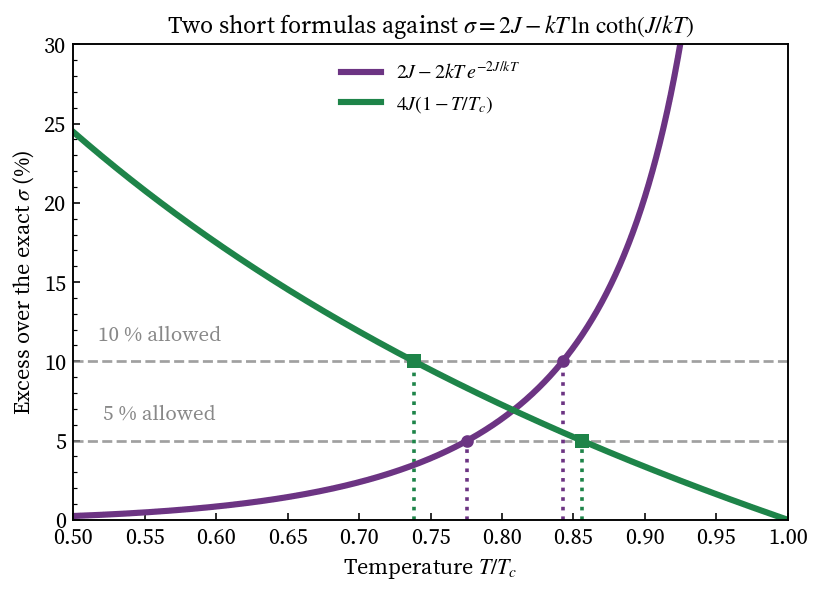

In the square-lattice Ising model, with equal couplings $J$ and no field, a domain wall along a lattice axis has the exact free energy $\sigma$ in the figure's title, per lattice spacing, up to the critical temperature $T_c$. Two shorter formulas are drawn as percentage errors. One series shows how to combine them.

**Derivation.** With $x=e^{-2J/kT}$, $\coth(J/kT)=(1+x)/(1-x)$, so

$$\sigma = 2J-2kT\left(x+\frac{x^3}{3}+\frac{x^5}{5}+\dots\right).$$

*Purple formula.* It keeps only the first term in the bracket. All the omitted terms lower $\sigma$, so it is always too high. The omitted part grows on heating while $\sigma$ shrinks, so the relative error rises.

*Green formula.* It is the tangent to $\sigma(T)$ at $T_c$. Each subtracted term has the form $T e^{-a/T}$ with $a>0$, whose second derivative, $a^2e^{-a/T}/T^3$, is positive. Hence $\sigma(T)$ is concave and lies below its tangent. Concavity also makes the relative error fall steadily towards $T_c$.

Both formulas are therefore upper bounds, and **the smaller of the two is always the better one**. Its worst error lies where they are equal.

**Test.** Both curves stay above zero below $T_c$, one rising and the other falling. Follow the lower curve from left to right: you change from purple to green near $T/T_c=0.81$, and the height of that crossing is the largest error the rule can make. It lies between the dashed lines, which settles the range:

- **10 % allowed:** the two formulas together cover every temperature below $T_c$, with an overlap between the upper two markers.
- **5 % allowed:** use purple up to about $0.78\,T_c$ and green from about $0.86\,T_c$. Between them, the exact expression is needed.

These ranges hold for the model; real crystal steps near their roughening temperature do not follow the green law.